# The tunnel-conductance parabola from two slabs and one mode

In the Brinkman-Dynes-Rowell (BDR) model of a tunnel junction, unequal barrier edges move the conductance minimum away from zero bias. The BDR parabola turns that offset into a barrier asymmetry. A barrier of two slabs, crossed by one transverse mode, gives a closed-form parabola that approaches the BDR one for small asymmetry and a thick barrier.

## Conventions and general statement

Take a model junction with the layer order NiFe/TaOx/Al. Electrode 1 is the ferromagnet and electrode 2 the normal metal. The barrier edges lie $\phi_1$ and $\phi_2$ above the adjacent Fermi levels, and

$$\phi=\tfrac12(\phi_1+\phi_2),\qquad \Delta=\phi_2-\phi_1 .$$

With $e>0$, a positive voltage $V$ lowers the Fermi level of electrode 2 by $eV$ relative to electrode 1. The barrier thickness is $d$ and the electron mass is $m$. The BDR parabola reads

$$\frac{G(V)}{G(0)}=1-\frac{A\Delta}{16\phi^{3/2}}\,eV+\frac{9A^2}{128\phi}(eV)^2,\qquad A=\frac{4d\sqrt{2m}}{3\hbar},$$

where $G=dI/dV$. Setting its derivative to zero gives

$$eV_{\min}=\frac{4\Delta}{9A\sqrt\phi}.$$

Three dimensionless quantities shorten the algebra:

$$K=\frac{2d\sqrt{2m\phi}}{\hbar}=\tfrac32A\sqrt\phi,\qquad r=\frac{\Delta}{\phi},\qquad y=\frac{eV}{\phi}.$$

In these variables the BDR parabola is $1-\frac{Kr}{24}y+\frac{K^2}{32}y^2$, with its minimum at $y=\frac{2}{3}\,\frac{r}{K}$.

## Building the smallest barrier

Measure energy from the midpoint of the two Fermi levels. The left barrier edge is then at $\phi_1+eV/2$ and the right edge at $\phi_2-eV/2$. With the position $s$ running from $-\frac12$ to $\frac12$, the trapezoid is

$$U(s)=\phi+(\Delta-eV)s .$$

Its mean height does not depend on the bias. The bias changes the tilt $\Delta-eV$.

The tunnelling exponent contains the average of $\sqrt{U(s)-E}$ over $s$. Through second order in the tilt, this average needs two moments: $\langle s\rangle=0$ and $\langle s^2\rangle=\frac1{12}$. A single sampling point cannot supply both. Two equally weighted points at $s=\pm q$, with $q=1/\sqrt{12}$, can.

The model barrier therefore has two slabs of thickness $d/2$ and heights $\phi\pm q(\Delta-eV)$. Since odd moments vanish for both barriers, the slabs match the trapezoid through third order in the tilt.

Write $x=E/\phi$. The model's transmission is defined as the exponential $T=e^{L}$ with

$$L(x,y)=-\frac K2\left[\sqrt{1-x+q(r-y)}+\sqrt{1-x-q(r-y)}\right].$$

Both square roots must be real throughout the bias window. At zero temperature, one mode carries

$$I\propto\int_{-y/2}^{y/2}T(x,y)\,dx .$$

The magnetic state is held fixed. Spin-dependent electrode factors are taken as independent of energy and bias, and both spins see the same barrier. These factors then cancel in $G(V)/G(0)$.

## Solving it

Expand $T$ about $x=y=0$. Terms odd in $x$ integrate to zero, so through third order

$$\frac{I}{I_0}=y+L_y\,y^2+\left[\frac{L_{yy}+L_y^2}{2}+\frac{L_{xx}+L_x^2}{24}\right]y^3 .$$

Here $I_0$ is the constant that makes the linear coefficient one, and subscripts denote derivatives at the origin. Let $p=\sqrt{1+qr}$ and $n=\sqrt{1-qr}$. Then

$$L_y=-\frac{Kq}{4}\left(\frac1n-\frac1p\right),\qquad L_x=\frac K4\left(\frac1n+\frac1p\right),$$

$$L_{xx}=\frac K8\left(\frac1{n^3}+\frac1{p^3}\right),\qquad L_{yy}=\frac{L_{xx}}{12}.$$

Differentiating the current with respect to $y$ and inserting these derivatives gives

$$\frac{G}{G(0)}=1+c_1y+c_2y^2+O(y^3),$$

$$c_1=-\frac{Kq}{2}\left(\frac1n-\frac1p\right),$$

$$c_2=\frac{K^2}{64}\left(\frac1{p^2}+\frac1{n^2}\right)+\frac K{32}\left(\frac1{p^3}+\frac1{n^3}\right).$$

These coefficients hold at finite asymmetry. The vertex of the second-order polynomial is at $y=-c_1/(2c_2)$.

For small asymmetry, keep $c_1$ to first order in $r$ and $c_2$ to zeroth order:

$$c_1=-\frac{Kr}{24},\qquad c_2=\frac{K^2}{32}\left(1+\frac2K\right),$$

$$eV_{\min}=\frac{2\Delta}{3(K+2)} .$$

The linear term equals the BDR term at every $K$. The quadratic term and the offset reach their BDR forms as $K\to\infty$.

The sign also follows from the barrier shape. For $\Delta>0$, a small positive bias reduces the tilt. This raises the average square root and lowers the transmission at the midpoint energy, so the minimum moves to positive $V$.

## From one mode to a planar junction

Now let transverse momentum be conserved and let the mass be the same in all layers. A mode with transverse energy $E_\parallel$ sees the mean barrier $\phi+E_\parallel$. In two transverse dimensions the free-electron mode density is constant in $E_\parallel$. Take the electrode bands deep enough to extend the sum over $E_\parallel$ to infinity.

Set $\phi+E_\parallel=\phi t^2$. Each mode has weight $2t\,e^{-Kt}\,dt$, its linear coefficient scales as $t^{-3}$, and the two parts of its quadratic coefficient scale as $t^{-2}$ and $t^{-3}$. With $t=1+u/K$, define

$$Q_j=\int_0^\infty e^{-u}\left(1+\frac uK\right)^{-j}du .$$

To the same orders in $r$ as before, the planar coefficients are

$$c_1=-\frac{Kr}{24}\,\frac{Q_2}{1+1/K},\qquad
c_2=\frac{K^2}{32}\,\frac{Q_1+2Q_2/K}{1+1/K}.$$

By dominated convergence, $Q_1$ and $Q_2$ tend to one as $K\to\infty$. Both planar coefficients then approach the BDR coefficients. In this model the parabola is thus the thick-barrier, small-asymmetry limit of the mode sum.

Both model offsets lie below the BDR value and approach it as the barrier parameter $K$ grows, with the planar sum staying further away than the single mode. The figure shows the small-asymmetry offset $V_{\min}$ of each model divided by the BDR offset, as a function of $K$. To this order $\Delta$ cancels in the ratio, which depends on $K$ alone.

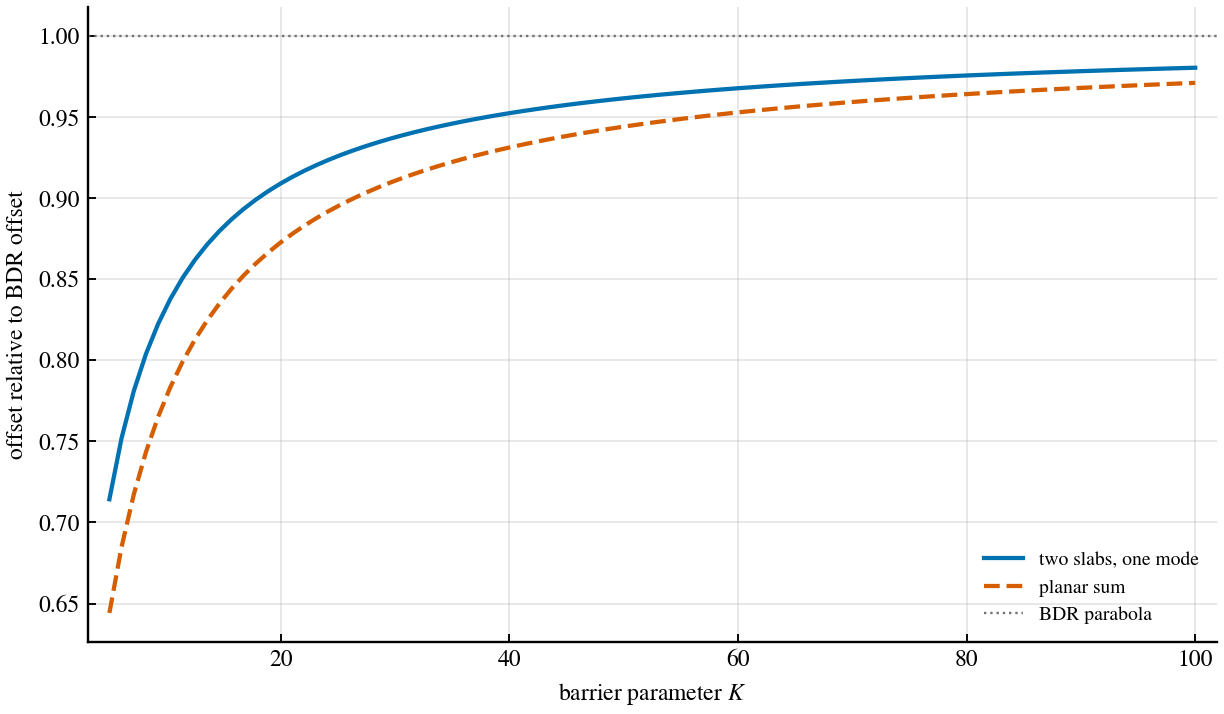

## Numbers for a low barrier

Assume $\phi=$ 0.5 eV, $\Delta=$ 0.2 eV, $d=$ 2.5 nm and the free-electron mass. These are model parameters for the junction, and they give $K=$ 18.1.

Write the parabola as $1+g_1V+g_2V^2$, where $g_1=ec_1/\phi$ and $g_2=e^2c_2/\phi^2$.

| Form | $g_1$ (1/V) | $g_2$ (1/V²) | Offset (mV) |
|---|---:|---:|---:|
| BDR parabola | −0.604 | 41.0 | 7.36 |
| Two slabs, one mode, small asymmetry | −0.604 | 45.5 | 6.63 |
| Two slabs, one mode, full $\Delta$ | −0.609 | 46.2 | 6.59 |
| Planar sum, small asymmetry | −0.518 | 40.8 | 6.34 |

The third row gives the vertex of the second-order polynomial. Minimising the conductance without truncating it in $V$ gives 6.62 mV for the two slabs. Replacing the slabs by the linear barrier, still with one mode, gives 6.66 mV.

## Reading asymmetry from an offset

For one mode and small asymmetry, the inverse relation is

$$\Delta=\tfrac32(K+2)\,eV_{\min}.$$

The BDR inverse has $K$ in place of $K+2$. Applied to the one-mode offset, it underestimates $\Delta$ by the fraction $2/(K+2)$, which is 9.94 % for these parameters.

At fixed thickness and mass, $K$ is proportional to $\sqrt\phi$. Lowering the barrier therefore increases both the offset for a given $\Delta$ and the fractional error of the BDR inverse in this model.